# Skew angle and total curvature of a collinear reaction path

In the collinear reaction A + BC → AB + C, the reaction path arrives along one valley of the potential and leaves along another. We derive the angle $\beta$ between these valleys in mass-scaled coordinates, show that it fixes the net angle through which the path turns, and obtain from it a lower bound on the total curvature.

## 1. Premises

**P1. Motion.** The atoms are nonrelativistic point masses $m_A$, $m_B$, $m_C$, with total mass $M$. They move on a line, at positions $z_A<z_B<z_C$. The potential energy $V$ is a function of the two bond lengths

$$r_1=z_B-z_A,\qquad r_2=z_C-z_B .$$

**P2. Path.** The reaction path is a curve in the quadrant $r_1>0$, $r_2>0$, traversed from reactants to products. It is twice continuously differentiable, has a nonvanishing tangent, and does not meet itself.

**P3. Ends.** At the reactant end, $r_1\to\infty$, $r_2$ tends to the bond length of BC, and $dr_2/dr_1\to0$. At the product end, $r_2\to\infty$, $r_1$ tends to the bond length of AB, and $dr_1/dr_2\to0$.

The *minimum-energy path* is defined as the pair of steepest-descent curves that leave the saddle point of $V$, with the gradient taken in the mass-scaled coordinates of Section 2. The results below hold for this path whenever it satisfies P2 and P3, and for any other curve that satisfies them.

## 2. Mass-scaled coordinates

> **Predict.** In a plot of $r_2$ against $r_1$ the two valleys are perpendicular. Is the kinetic energy a sum of squares of $\dot r_1$ and $\dot r_2$? Consider what happens to the two bonds when B alone moves.

A displacement of B lengthens one bond and shortens the other, so we should look for a cross term. To find it, use the identity for two masses $m_1$, $m_2$ with velocities $v_1$, $v_2$ and centre-of-mass velocity $v_c$:

$$\tfrac12m_1v_1^2+\tfrac12m_2v_2^2=\tfrac12(m_1+m_2)v_c^2+\tfrac12\frac{m_1m_2}{m_1+m_2}(v_2-v_1)^2 .$$

Apply it first to B and C, whose relative coordinate is $r_2$. Apply it again to A and a mass $m_B+m_C$ placed at the centre of mass of BC. The relative coordinate of this second pair is

$$R=\frac{m_Bz_B+m_Cz_C}{m_B+m_C}-z_A=r_1+\frac{m_C}{m_B+m_C}\,r_2 . \tag{1}$$

By P1 the potential does not depend on the position of the overall centre of mass, so that motion separates and we drop it. The remaining kinetic energy is

$$T=\tfrac12\mu_R\dot R^2+\tfrac12\mu_r\dot r_2^2,\qquad \mu_R=\frac{m_A(m_B+m_C)}{M},\qquad \mu_r=\frac{m_Bm_C}{m_B+m_C}. \tag{2}$$

Inserting (1) into (2) produces the cross term $(m_Am_C/M)\,\dot r_1\dot r_2$. The Jacobi coordinates $R$ and $r_2$ have no cross term, but they carry different masses. Choose any reference mass $\mu>0$ and define

$$x=\sqrt{\frac{\mu_R}{\mu}}\,R,\qquad y=\sqrt{\frac{\mu_r}{\mu}}\,r_2 . \tag{3}$$

With $\mathbf X=(x,y)$, the kinetic energy becomes

$$T=\tfrac12\mu\,(\dot x^2+\dot y^2)=\tfrac12\mu\,|\dot{\mathbf X}|^2 . \tag{4}$$

The three atoms now move as one particle of mass $\mu$ in a plane. From here on, path lengths, angles and curvatures are measured in this plane, with $x$ pointing to the right and $y$ upward.

## 3. The skew angle

> **Predict.** The reactant valley runs along increasing $r_1$ at fixed $r_2$, and the product valley along increasing $r_2$ at fixed $r_1$. Use (1) and (3) to decide which of them is parallel to a coordinate axis. Is the angle between them acute or obtuse?

Changing $r_1$ changes $x$ and leaves $y$ fixed, so the reactant valley is parallel to the $x$ axis. Increasing $r_2$ increases both $x$ and $y$, so the angle is acute. To calculate it, substitute (1) into (3) and collect the terms in each bond length:

$$\mathbf X=a_1r_1\,\mathbf e_1+a_2r_2\,\mathbf e_2 . \tag{5}$$

Here $\mathbf e_1$ and $\mathbf e_2$ are unit vectors, and the positive scale factors $a_1$ and $a_2$ are defined by

$$a_1\mathbf e_1=\left(\sqrt{\frac{\mu_R}{\mu}},\;0\right),\qquad a_2\mathbf e_2=\left(\sqrt{\frac{\mu_R}{\mu}}\,\frac{m_C}{m_B+m_C},\;\sqrt{\frac{\mu_r}{\mu}}\right).$$

The *skew angle* $\beta$ is the angle between them, so that $\mathbf e_1=(1,0)$ and $\mathbf e_2=(\cos\beta,\sin\beta)$. Adding the squares of the components of $a_2\mathbf e_2$ gives

$$\mu a_2^2=\frac{m_Am_C^2}{M(m_B+m_C)}+\frac{m_Bm_C}{m_B+m_C}=\frac{m_C\,(m_Am_C+m_BM)}{M(m_B+m_C)} .$$

Multiplying out shows that $m_Am_C+m_BM=(m_A+m_B)(m_B+m_C)$. Hence

$$a_1^2=\frac{m_A(m_B+m_C)}{\mu M},\qquad a_2^2=\frac{m_C(m_A+m_B)}{\mu M}. \tag{6}$$

The square of the $x$ component of $a_2\mathbf e_2$ is $m_Am_C^2/[\mu M(m_B+m_C)]$. Dividing it by $a_2^2$ gives $\cos^2\beta$, and the ratio of the $y$ component to the $x$ component gives $\tan\beta$:

$$\boxed{\;\cos\beta=\sqrt{\frac{m_Am_C}{(m_A+m_B)(m_B+m_C)}}\;},\qquad \tan\beta=\sqrt{\frac{m_BM}{m_Am_C}} . \tag{7}$$

For positive masses, $0<\beta<\pi/2$. By (5), the quadrant of positive bond lengths becomes a wedge of opening $\beta$ with edges along $\mathbf e_1$ and $\mathbf e_2$. The map is linear and invertible, so the path keeps the properties listed in P2.

The reference mass has cancelled from (7). The formula is also unchanged when A and C are exchanged, so the reverse reaction has the same skew angle.

> **Predict.** What does (7) give for three equal masses, for a very heavy central atom, and for a very light one?

Three equal masses give $\cos\beta=1/2$, or $\beta=\pi/3$. As $m_B\to\infty$ at fixed end masses, $\cos\beta\to0$ and the wedge opens to a right angle. As $m_B\to0$, $\cos\beta\to1$ and the wedge closes.

## 4. Curvature as a rate of turning

Write the path as $\mathbf X_0(s)$, where the arc length $s$ runs from $-\infty$ at the reactant end to $+\infty$ at the product end. The unit tangent and a unit normal are

$$\mathbf t=\frac{d\mathbf X_0}{ds}=(\cos\theta,\sin\theta),\qquad \mathbf n=(\sin\theta,-\cos\theta).$$

The direction angle $\theta(s)$ is measured counterclockwise from the $x$ axis. We follow it continuously, without reducing it modulo $2\pi$. The normal $\mathbf n$ points to the right of the direction of travel.

**Sign convention.** The signed curvature is positive for a clockwise turn:

$$\kappa=-\frac{d\theta}{ds}. \tag{8}$$

Differentiating the components of $\mathbf t$ and $\mathbf n$ then gives

$$\frac{d\mathbf t}{ds}=\kappa\,\mathbf n,\qquad \frac{d\mathbf n}{ds}=-\kappa\,\mathbf t . \tag{9}$$

Where $\kappa>0$, the normal points to the concave side, and the centre of curvature lies a distance $1/\kappa$ along it. The opposite convention would reverse the sign of $\kappa$ and leave $|\kappa|$ unchanged.

> **Predict.** The valleys meet at the angle $\beta$. Does the tangent turn through $\beta$ between reactants and products? Keep track of the direction of travel in each valley.

The path travels inward along the first valley and outward along the second. At the reactant end, (5) and P3 give

$$\frac{d\mathbf X_0}{dr_1}=a_1\mathbf e_1+a_2\frac{dr_2}{dr_1}\,\mathbf e_2\;\longrightarrow\;a_1\mathbf e_1 .$$

There $r_1$ decreases as $s$ increases, so $\mathbf t\to-\mathbf e_1$. At the product end the same argument, with the two bonds exchanged and $r_2$ increasing, gives $\mathbf t\to+\mathbf e_2$.

We may therefore set $\theta(-\infty)=\pi$. The final direction is that of $\mathbf e_2$, which means $\theta(+\infty)=\beta-2\pi k$ for some integer $k$. Integrating (8), with the integral defined as the limit over longer and longer stretches of the path, gives

$$\int_{-\infty}^{\infty}\kappa\,ds=\theta(-\infty)-\theta(+\infty)=\pi-\beta+2\pi k . \tag{10}$$

The turn involves the supplement of $\beta$. The integer $k$ counts additional full revolutions of the tangent, and the two end directions do not determine it.

## 5. Excluding extra revolutions

> **Predict.** A path with one small loop inserted has the same end directions as the original, but its tangent makes an extra revolution. Which premise excludes this path, and what kind of theorem could turn that premise into a value of $k$?

The loop crosses itself, which P2 forbids. The theorem we need is Hopf's theorem of turning tangents. In our sign convention it reads as follows. Let a closed plane curve be piecewise twice continuously differentiable, free of cusps and self-intersections, and traversed clockwise, so that its interior lies on the right. Then the integral of $\kappa$, plus the clockwise turning angles at the corners, equals $2\pi$. Each corner angle is taken between $-\pi$ and $\pi$.

Our path is open, so we first close it.

**Step 1: cut the path with a line.** Let $\mathbf d=(\cos\frac\beta2,\sin\frac\beta2)$ be the unit vector along the bisector of the wedge, and let $\eta(s)=\mathbf d\cdot\mathbf X_0(s)$. Its derivative is $\mathbf d\cdot\mathbf t$, which tends to $-\cos\frac\beta2$ at the reactant end and to $+\cos\frac\beta2$ at the product end.

Thus $\eta$ grows monotonically and without bound as we go outward along either distant leg. On the finite stretch between those legs it is bounded. For sufficiently large $L$, the line $\mathbf d\cdot\mathbf X=L$ therefore meets the path at one point $P$ on the reactant leg, at one point $Q$ on the product leg, and nowhere else. Between $P$ and $Q$ the path has $\eta<L$.

**Step 2: close the curve.** Follow the path from $P$ to $Q$ and return along the straight chord from $Q$ to $P$. The path does not meet itself, and it meets the chord just at the two ends. The closed curve is therefore free of self-intersections.

**Step 3: find its orientation.** By P3, the points $P$ and $Q$ stay at bounded distances from the edges along $\mathbf e_1$ and $\mathbf e_2$ as $L$ grows. The chord is perpendicular to $\mathbf d$ and runs from the second edge toward the first, so its direction is that of

$$\mathbf e_1-\mathbf e_2=2\sin\tfrac\beta2\,\left(\sin\tfrac\beta2,\;-\cos\tfrac\beta2\right).$$

Its direction angle is $\beta/2-\pi/2$, and its right-hand normal is $-\mathbf d$. The enclosed region lies on the side $\mathbf d\cdot\mathbf X<L$, which is the right-hand side. The curve is traversed clockwise, as the theorem requires.

> **Predict.** Find the turning angles at the corners $Q$ and $P$ as $L\to\infty$. How much of the full $2\pi$ is left for the path?

**Step 4: add the corners.** At $Q$ the direction changes from $\beta$ to $\beta/2-\pi/2$, a clockwise turn of $(\pi+\beta)/2$. At $P$ it changes from $\beta/2-\pi/2$ to the direction of $-\mathbf e_1$, which we may write as $-\pi$. This is again a clockwise turn of $(\pi+\beta)/2$. Both angles lie between $0$ and $\pi$, so neither corner is a cusp.

The chord has zero curvature. In the limit $L\to\infty$, Hopf's theorem gives

$$\int_{-\infty}^{\infty}\kappa\,ds+2\cdot\frac{\pi+\beta}{2}=2\pi .$$

Comparison with (10) shows that $k=0$, and therefore

$$\boxed{\;\int_{-\infty}^{\infty}\kappa\,ds=\pi-\beta\;} \tag{11}$$

The right-hand side is fixed by the masses. A change of potential that preserves P2 and P3 can move curvature from one part of the path to another, but it cannot change the signed total.

## 6. The bound on the total curvature

> **Predict.** Suppose the path first swings counterclockwise through an angle $\delta$ and then turns clockwise for the rest of the way. What are the integrals of $\kappa$ and of $|\kappa|$?

The signed integral is still $\pi-\beta$. The clockwise part must therefore supply $\pi-\beta+\delta$, and the integral of $|\kappa|$ is $\pi-\beta+2\delta$. The counterclockwise swing is counted once when it is made and once when it is undone.

For a general path, define $\kappa_-=\max(-\kappa,0)$. Checking the two signs of $\kappa$ separately shows that $|\kappa|=\kappa+2\kappa_-$. Integrating this identity and using (11) gives the *total curvature*:

$$\boxed{\;\int_{-\infty}^{\infty}|\kappa|\,ds=\pi-\beta+2\int_{-\infty}^{\infty}\kappa_-\,ds\;\ge\;\pi-\beta\;} \tag{12}$$

The inequality also holds if the integral of $\kappa_-$ diverges. By P2, $\kappa_-$ is continuous, and a continuous nonnegative function has zero integral if and only if it vanishes everywhere. Equality in (12) is thus equivalent to $\kappa\ge0$ along the whole path. Since $\beta<\pi/2$, the total curvature exceeds $\pi/2$ for any three masses, and no path satisfying the premises is straight.

There is also a local bound. If a stretch of length $\ell$ turns through a net angle $\Delta$, then $|\Delta|\le\int|\kappa|\,ds\le\ell\max|\kappa|$ on that stretch. Hence

$$\max|\kappa|\ge\frac{|\Delta|}{\ell}. \tag{13}$$

> **Predict.** Which of $\ell$, $\kappa$ and $\int|\kappa|\,ds$ depend on the arbitrary reference mass $\mu$?

By (3), replacing $\mu$ with $\lambda\mu$ multiplies every length in the plane by $\lambda^{-1/2}$ and leaves angles unchanged. By (8), it multiplies $\kappa$ by $\lambda^{1/2}$. A value of $\ell$ or $\kappa$ must therefore be quoted with its $\mu$. The product of a curvature and a length is independent of $\mu$, and so are the integrals (11) and (12).

## 7. Curvature in the reaction-path Hamiltonian

Label a point near the path by $s$ and by its signed distance $q$ along the normal:

$$\mathbf X(s,q)=\mathbf X_0(s)+q\,\mathbf n(s).$$

We work in a strip around the path that is narrow enough for these labels to be unique.

> **Predict.** A point moves parallel to the path at a fixed $q>0$, in a region where $\kappa>0$. Does it cover more or less distance than its projection on the path?

It covers less, because it takes the inside of the bend. By (9),

$$d\mathbf X=(1-\kappa q)\,\mathbf t\,ds+\mathbf n\,dq . \tag{14}$$

Since $\mathbf t$ and $\mathbf n$ are orthonormal, (4) becomes

$$T=\tfrac12\mu\left[(1-\kappa q)^2\dot s^2+\dot q^2\right].$$

The conjugate momenta are $p_s=\mu(1-\kappa q)^2\dot s$ and $p_q=\mu\dot q$. Eliminating the velocities gives the classical reaction-path Hamiltonian of the collinear system:

$$H=\frac{p_s^2}{2\mu\,[1-\kappa(s)q]^2}+\frac{p_q^2}{2\mu}+V(s,q). \tag{15}$$

The curvature is the coefficient that couples motion along the path to transverse motion in the kinetic energy. By (12), this coupling cannot vanish along the whole path, whatever the potential.

Equation (14) has two further consequences. First, the area element is $(1-\kappa q)\,ds\,dq$. It vanishes at the centre of curvature, $q=1/\kappa$, where the coordinates become singular. The strip on which (15) holds must therefore satisfy $\kappa q<1$.

Second, consider a parallel curve at constant $q>0$, with $\kappa q<1$ throughout. Its length element is $(1-\kappa q)\,ds$. Taken from one end to the other, it is shorter than the path by

$$\int_{-\infty}^{\infty}\left[1-(1-\kappa q)\right]ds=q\,(\pi-\beta). \tag{16}$$

The distance saved by cutting the corner at a fixed offset is set by that offset and the masses, however the curvature is distributed.

## 8. The heavy–light–heavy limit

Let $m_A=m_C=m$ and $\varepsilon=m_B/m$. Equation (7) reduces to $\cos\beta=1/(1+\varepsilon)$, so that

$$\sin^2\frac\beta2=\frac{1-\cos\beta}{2}=\frac{\varepsilon}{2(1+\varepsilon)} . \tag{17}$$

> **Predict.** As $\varepsilon\to0$, does $\beta$ vanish as $\varepsilon$ or as $\sqrt\varepsilon$? What happens to the bound (12)?

The left side of (17) is quadratic in small $\beta$, so the square root is the answer. To obtain the next term, put $u=\sin\frac\beta2=\sqrt{\varepsilon/2}\,[1-\varepsilon/2+O(\varepsilon^2)]$ into $\beta=2\arcsin u=2u\,[1+u^2/6+O(u^4)]$. The first-order corrections combine as $-\varepsilon/2+\varepsilon/12$, giving

$$\beta=\sqrt{2\varepsilon}\left[1-\frac{5\varepsilon}{12}+O(\varepsilon^2)\right]. \tag{18}$$

The bound $\pi-\beta$ tends to $\pi$. In this limit the path leaves in the direction opposite to the one in which it arrived.

## 9. Numerical illustration: Cl + HCl

### What the masses fix

For collinear Cl + HCl → ClH + Cl, take the given masses $m$ = 34.969 amu and $m_B$ = 1.008 amu, so that $\varepsilon$ = 0.0288. Equation (7) gives

$\beta$ = 0.2373 rad = 13.59°.

The leading term of (18) gives 0.2401 rad, and including the first correction gives 0.2372 rad. Every path satisfying P2 and P3 turns through the net angle

$\pi-\beta$ = 2.904 rad = 166.4°,

and its total curvature is at least this large.

We choose $\mu=\mu_R$, which is 17.73 amu. For equal end masses, (6) then gives $a_1=a_2=1$.

### A model path

The distribution of the curvature requires a definite path. Assume the model

$$r_1=r_e-b\ln\xi,\qquad r_2=r_e-b\ln(1-\xi),\qquad 0<\xi<1, \tag{19}$$

with an assumed length $b$ = 0.3 Å. The positive bond length $r_e$ translates the curve in the plane and drops out of the curvature. All lengths and curvatures below are properties of this model.

The curve is smooth, and $r_1$ decreases strictly with $\xi$, so P2 holds. The slope $dr_2/dr_1=-\xi/(1-\xi)$ vanishes as $\xi\to0$ and its reciprocal vanishes as $\xi\to1$. In these limits $r_2\to r_e$ and $r_1\to r_e$, respectively, so P3 holds.

In a narrow strip around the curve, take the model potential $V=V_0(s)+\tfrac12\mu\omega^2q^2$. Here $V_0$ has a single maximum, at $\xi=1/2$, and the assumed transverse quantum is $\hbar\omega$ = 40 meV. On $q=0$ the gradient is $V_0'(s)\,\mathbf t$, which is tangent to the curve. Thus (19) is the minimum-energy path of this potential, with its saddle point at $\xi=1/2$.

> **Predict.** Will this path give equality in (12)? Where will its curvature be largest?

Differentiate (5) along (19):

$$\frac{d\mathbf X_0}{d\xi}=\frac{b\,\mathbf v}{\xi(1-\xi)},\qquad \mathbf v=-(1-\xi)\,\mathbf e_1+\xi\,\mathbf e_2 .$$

With $w=2\xi-1$, the squared length of $\mathbf v$ is

$$D=(1-\xi)^2+\xi^2-2\xi(1-\xi)\cos\beta=\sin^2\tfrac\beta2+w^2\cos^2\tfrac\beta2 .$$

The tangent has the direction of $\mathbf v$, whose components are $v_x=-1+\xi(1+\cos\beta)$ and $v_y=\xi\sin\beta$. With primes denoting $d/d\xi$,

$$\frac{d\theta}{d\xi}=\frac{v_xv_y'-v_yv_x'}{D}=-\frac{\sin\beta}{D},\qquad \frac{ds}{d\xi}=\frac{b\sqrt D}{\xi(1-\xi)} .$$

Dividing the first expression by the second and using (8) gives

$$\kappa=\frac{\xi(1-\xi)\sin\beta}{b\,D^{3/2}} . \tag{20}$$

This is positive along the whole path, so equality holds in (12). At $\xi=1/2$ the numerator is largest and $D$ is smallest. The curvature therefore peaks at the saddle point, with the value

$$\kappa^\ddagger=\frac{\cos\frac\beta2}{2b\sin^2\frac\beta2}=\frac{m+m_B}{b\,m_B}\cos\frac\beta2 , \tag{21}$$

where the second form uses (17). For the model, $\kappa^\ddagger$ = 118 Å⁻¹, and the radius of curvature is 0.00846 Å.

### Where the turning takes place

Since $\kappa\,ds=\sin\beta\,d\xi/D$ and $d\xi=dw/2$, the angle turned between $w=-w_0$ and $w=w_0$ is

$$\Delta(w_0)=\int_{-w_0}^{w_0}\frac{\sin\frac\beta2\cos\frac\beta2\;dw}{\sin^2\frac\beta2+w^2\cos^2\frac\beta2}=2\arctan\left(w_0\cot\tfrac\beta2\right). \tag{22}$$

The whole path corresponds to $w_0=1$. Then $\Delta=2(\pi/2-\beta/2)=\pi-\beta$, in agreement with (11). Numerical quadrature of $\kappa\,ds$ gives 2.904 rad.

Setting $\Delta=(\pi-\beta)/2$ in (22) locates the central stretch that contains half of the turn:

$$w_0=\tan\frac\beta2\,\tan\frac{\pi-\beta}{4}.$$

Here $w_0$ = 0.106. Using $\xi(1-\xi)=(1-w^2)/4$, the length of this stretch is

$$\ell=4b\int_0^{w_0}\frac{\sqrt D}{1-w^2}\,dw ,$$

which evaluates to 0.0169 Å. Inequality (13) then demands a curvature of at least 86.0 Å⁻¹ somewhere on the stretch, and the peak value from (21) exceeds this bound.

> **Predict.** The coordinates of (15) require $\kappa q<1$. Which transverse length should be compared with the radius of curvature to decide whether they cover the zero-point vibration at the saddle point?

The length is the turning point $q_0$ of the harmonic transverse vibration at its zero-point energy. From $\tfrac12\mu\omega^2q_0^2=\tfrac12\hbar\omega$ we obtain $q_0=\sqrt{\hbar/(\mu\omega)}$, which is 0.0768 Å. The product $\kappa^\ddagger q_0$, which is independent of the reference mass, equals 9.07. It exceeds 1, so in this model of Cl + HCl the harmonic zero-point amplitude at the saddle point reaches past the centre of curvature, beyond the strip on which the Hamiltonian (15) is defined.

The plot below shows the curvature (20), which is even in $w$, on one side of the saddle point for Cl + HCl with $b$ = 0.3 Å and $\mu$ = 17.73 amu. It falls steeply from $\kappa^\ddagger$ = 118 Å⁻¹ at $w=0$, but drops below $1/q_0$ = 13.0 Å⁻¹ only well beyond $w_0$ = 0.106. Thus $\kappa q_0>1$ on the whole central stretch that contains half of the turn.

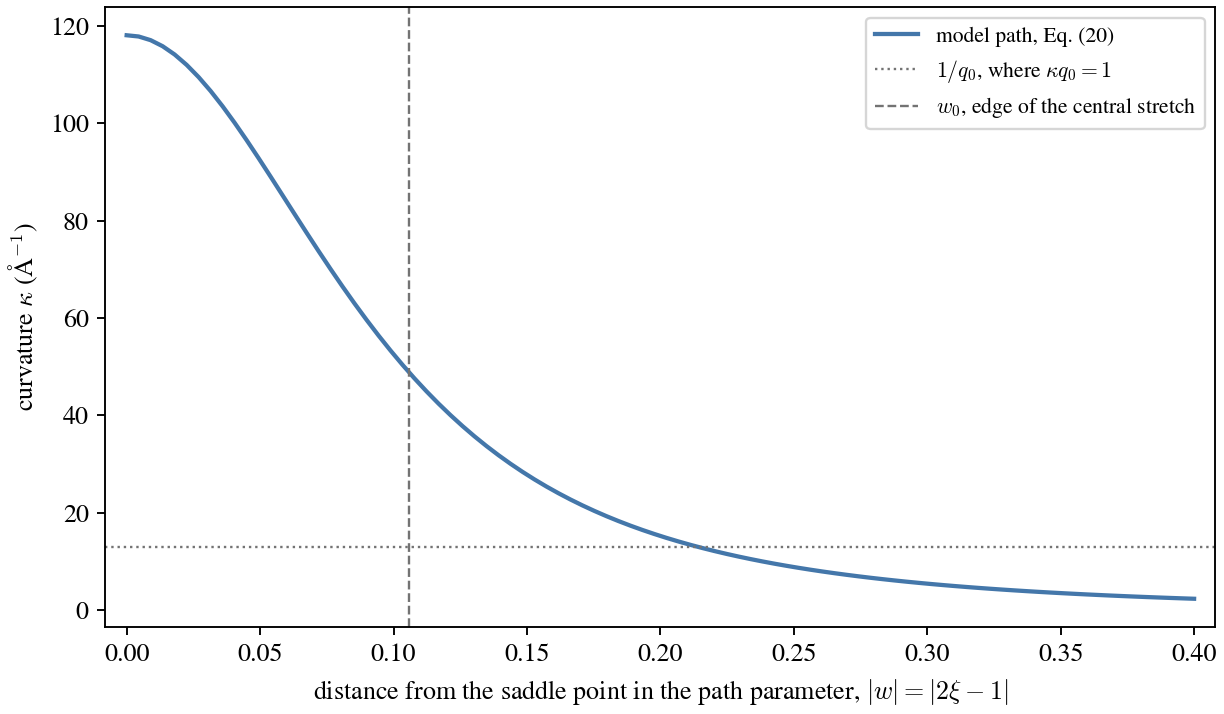

